Dear colleague,

For the Ag$_2$O layer on your silver wiring film, two questions have a common answer: which oxygen pressure keeps the oxide from decomposing at a given temperature, and at which temperature does it decompose in air? Both follow from one equilibrium condition, which I derive for a general solid and then apply to a model of your oxide.

## Premises and conventions

A solid $S_1$ decomposes into a solid $S_2$ and a gas $X$,

$$\nu_1 S_1 \rightarrow \nu_2 S_2 + X .$$

The reaction is written for one mole of gas, and all reaction quantities below are per mole of $X$. For silver oxide it reads

$$2\,\mathrm{Ag_2O(s)} \rightarrow 4\,\mathrm{Ag(s)} + \mathrm{O_2(g)} .$$

I use these premises:

1. The solids are pure, do not dissolve in each other and take up no gas. Surface and interface energies are left out, so each solid has its bulk chemical potential.
2. The chemical potentials of the solids depend on temperature alone, $\mu_i=\mu_i^\circ(T)$. At a total pressure equal to the standard pressure $p_0$ this is the definition of $\mu_i^\circ$. At other total pressures it is an assumption.
3. The gas phase is ideal, and $p$ is the partial pressure of $X$. Other gases present take no part in any reaction.
4. The reaction enthalpy is positive, $\Delta H^\circ>0$.

The standard pressure is $p_0=$ 1 bar, and $R$ is the gas constant.

## Step 1: the driving force

Let the sample sit in a large gas reservoir at fixed temperature and total pressure, with pressure-volume work as the only work. The second law then permits those changes for which the Gibbs energy $G$ does not increase. At fixed temperature and total pressure,

$$dG=\sum_i \mu_i\,dn_i .$$

If the reaction advances by $d\xi$, the amounts change by $dn_1=-\nu_1 d\xi$, $dn_2=\nu_2 d\xi$ and $dn_X=d\xi$. Hence

$$\Delta_r G\equiv\frac{dG}{d\xi}=\nu_2\mu_2+\mu_X-\nu_1\mu_1 . \tag{1}$$

A negative $\Delta_rG$ means that decomposition lowers $G$. A positive value means that the reverse reaction lowers it, and zero means equilibrium.

## Step 2: the chemical potential of the gas

For a pure gas at constant temperature, $d\mu_X=v\,dp$, where $v$ is the molar volume. With $v=RT/p$,

$$\mu_X(T,p)-\mu_X^\circ(T)=\int_{p_0}^{p}\frac{RT}{p'}\,dp'=RT\ln\frac{p}{p_0} . \tag{2}$$

In an ideal mixture each component has the chemical potential that it would have alone at its partial pressure. Equation (2) therefore holds in air too, with $p$ the partial pressure.

## Step 3: the decomposition pressure

Insert (2) and premise 2 into (1):

$$\Delta_rG=\Delta G^\circ(T)+RT\ln\frac{p}{p_0},\qquad \Delta G^\circ=\nu_2\mu_2^\circ+\mu_X^\circ-\nu_1\mu_1^\circ . \tag{3}$$

The pressure at which $\Delta_rG=0$ is the decomposition pressure $p_{\rm dec}(T)$. Since $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,

$$\boxed{\;\ln\frac{p_{\rm dec}}{p_0}=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}\;} \tag{4}$$

Subtracting the equilibrium condition from (3) gives

$$\Delta_rG=RT\ln\frac{p}{p_{\rm dec}(T)} . \tag{5}$$

So $S_1$ tends to decompose when $p<p_{\rm dec}$ and is stable against this reaction when $p>p_{\rm dec}$.

The choice of one mole of gas does not affect the pressure. Written for one mole of Ag$_2$O, the reaction releases half a mole of O$_2$. The enthalpy, the entropy and the factor in front of $RT\ln(p/p_0)$ are then all halved, and the condition $\Delta_rG=0$ gives the same $p$. What must not be done is to put an enthalpy per mole of oxide into (4), which is written per mole of O$_2$.

## Step 4: why a closed vessel shows a plateau

Suppose you seal $S_1$ in an evacuated vessel with gas volume $V$ at temperature $T$. At fixed $T$ and $V$ the Helmholtz energy $F$ is minimal at equilibrium. By premise 2 the solids contribute $n_i\mu_i^\circ$ to $F$, because a chemical potential that does not depend on pressure implies zero molar volume. The gas contributes $n\mu_X-pV=n\mu_X-nRT$. After release of $n$ moles of gas,

$$F(n)=F(0)+n\left[\Delta G^\circ+RT\ln\frac{nRT}{Vp_0}-RT\right].$$

Differentiation gives

$$\frac{dF}{dn}=\Delta G^\circ+RT\ln\frac{nRT}{Vp_0},\qquad \frac{d^2F}{dn^2}=\frac{RT}{n}>0 .$$

With $p=nRT/V$, the minimum lies at $p=p_{\rm dec}$. Neither the amounts of the solids nor $V$ enters this pressure, so it stays the same as long as both solids are present. If $S_1$ is used up first, the pressure stays below $p_{\rm dec}$.

## Step 5: temperature dependence

The identity $d(\Delta G^\circ/T)/dT=-\Delta H^\circ/T^2$ (Gibbs–Helmholtz) turns $\ln(p_{\rm dec}/p_0)=-\Delta G^\circ/RT$ into

$$\frac{d\ln p_{\rm dec}}{dT}=\frac{\Delta H^\circ(T)}{RT^2} . \tag{6}$$

This holds even if $\Delta H^\circ$ varies with temperature. By premise 4 the right side is positive, so $p_{\rm dec}$ rises with temperature.

I now add a fifth premise: the heat capacities of the two sides of the reaction are equal, $\Delta C_p^\circ=0$, over the temperatures considered. Because $d\Delta H^\circ/dT=\Delta C_p^\circ$ and $d\Delta S^\circ/dT=\Delta C_p^\circ/T$, both $\Delta H^\circ$ and $\Delta S^\circ$ are then constants. A plot of $\ln(p_{\rm dec}/p_0)$ against $1/T$ is a straight line with slope $-\Delta H^\circ/R$ and intercept $\Delta S^\circ/R$. Your plateau pressures at two temperatures would thus fix both constants.

## Step 6: the decomposition temperature

Now hold the partial pressure $p$ fixed, as air does, and ask for the temperature at which $p_{\rm dec}(T)=p$. Multiply (4) by $RT$ and collect the terms in $T$:

$$T\left(\Delta S^\circ-R\ln\frac{p}{p_0}\right)=\Delta H^\circ .$$

If the bracket is positive, division gives

$$\boxed{\;T_{\rm dec}=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln(p/p_0)}\;} \tag{7}$$

For $\Delta S^\circ>0$ and $p\le p_0$ the bracket is positive. If it is zero or negative, no positive temperature satisfies the condition.

The driving force takes a simple form as well. Writing $D=\Delta S^\circ-R\ln(p/p_0)$, we have

$$\Delta_rG=\Delta H^\circ-TD=D\,(T_{\rm dec}-T) . \tag{8}$$

With $D>0$, the solid tends to decompose above $T_{\rm dec}$ and is stable against the reaction below it. Lowering $p$ raises $D$ and so lowers $T_{\rm dec}$.

## Step 7: what the entropy contains

The reaction entropy is the sum of a gas term and a solid term,

$$\Delta S^\circ=s_X^\circ+\left(\nu_2s_2^\circ-\nu_1s_1^\circ\right). \tag{9}$$

If the solid term is zero, $\Delta S^\circ$ equals the standard entropy of the gas. Otherwise the full sum belongs in (4) and (7).

If $\Delta S^\circ$ lies below a lower bound on $s_X^\circ$, the solid term must be negative. For an ideal gas whose molecular partition function factors into translation and internal motion, the internal entropy is not negative, since it has the form $-R\sum_jP_j\ln P_j$ with probabilities $P_j\le1$. The translational part of the chemical potential at $p_0$, for molecules of mass $m$ in the classical limit, is

$$\mu_{\rm tr}=-RT\ln\left[\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}\frac{k_BT}{p_0}\right].$$

The logarithm contains $T^{5/2}$, so $s_{\rm tr}=-\partial\mu_{\rm tr}/\partial T$ gives the Sackur–Tetrode formula

$$s_X^\circ\ge s_{\rm tr}=R\left\{\frac52+\ln\left[\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}\frac{k_BT}{p_0}\right]\right\}. \tag{10}$$

## Illustration: Ag$_2$O in air

For a model of the oxide layer I take an assumed $\Delta H^\circ=$ 60 kJ/mol and an assumed $\Delta S^\circ=$ 130 J/(mol K), both per mole of O$_2$. The results are those of this model. The air has a total pressure of 1 bar and an oxygen mole fraction of 0.21, so $p=$ 0.210 bar.

**Temperature.** The denominator of (7) is $D=$ 143 J/(mol K), and

$$T_{\rm dec}=420\ \mathrm{K}.$$

In pure oxygen at $p=p_0$ the logarithm vanishes and the model gives 462 K. Because (7) is linear in $\Delta H^\circ$, each additional 1 kJ/mol in the enthalpy raises the decomposition temperature in air by 6.99 K.

**Pressure.** Equation (4) gives these values, to be compared with the oxygen pressure in the air:

| $T$ (K) | $p_{\rm dec}$ (bar) | Tendency in air |
|---|---|---|
| 300 | 2.21 × 10⁻⁴ | oxide stable against decomposition |
| 450 | 0.670 | oxide decomposes |

At 450 K, equation (8) gives $\Delta_rG=$ −4.34 kJ/mol, and its negative sign agrees with the table.

The decomposition pressure $p_{\rm dec}$ of the model oxide is plotted on a logarithmic scale against temperature, with $\Delta H^\circ=$ 60 kJ/mol and $\Delta S^\circ=$ 130 J/(mol K) held fixed. It rises steeply and crosses the oxygen pressure of the air, 0.210 bar, at $T_{\rm dec}=$ 420 K. To the left of this crossing the oxide is stable against decomposition in air, and to the right it tends to decompose.

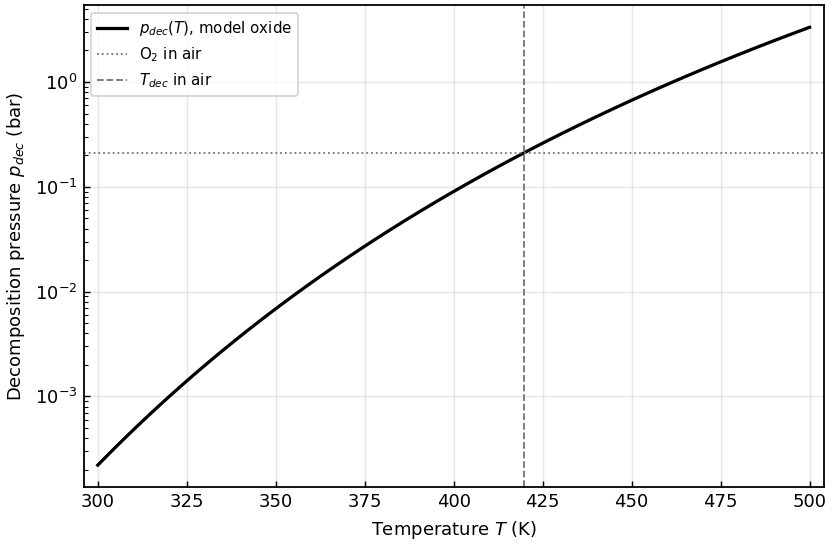

**Entropy.** With $m=$ 32 amu for O$_2$, equation (10) gives $s_{\rm tr}=$ 159 J/(mol K) at the decomposition temperature in air. This already exceeds the assumed $\Delta S^\circ$. By (9), two moles of the model oxide must therefore carry at least 29.2 J/(mol K) more entropy than four moles of the metal. The gas entropy alone would be the wrong input to (7) here.

**Choosing a plateau.** Read backwards, (4) gives the enthalpy that puts the decomposition pressure at $p_0$ at a chosen temperature: $\Delta H^\circ=T\Delta S^\circ$. For a solid with the same assumed $\Delta S^\circ$ and a plateau of 1 bar at 300 K, this is 39.0 kJ per mole of gas. The model oxide has a larger enthalpy, and so its decomposition pressure at that temperature lies below $p_0$.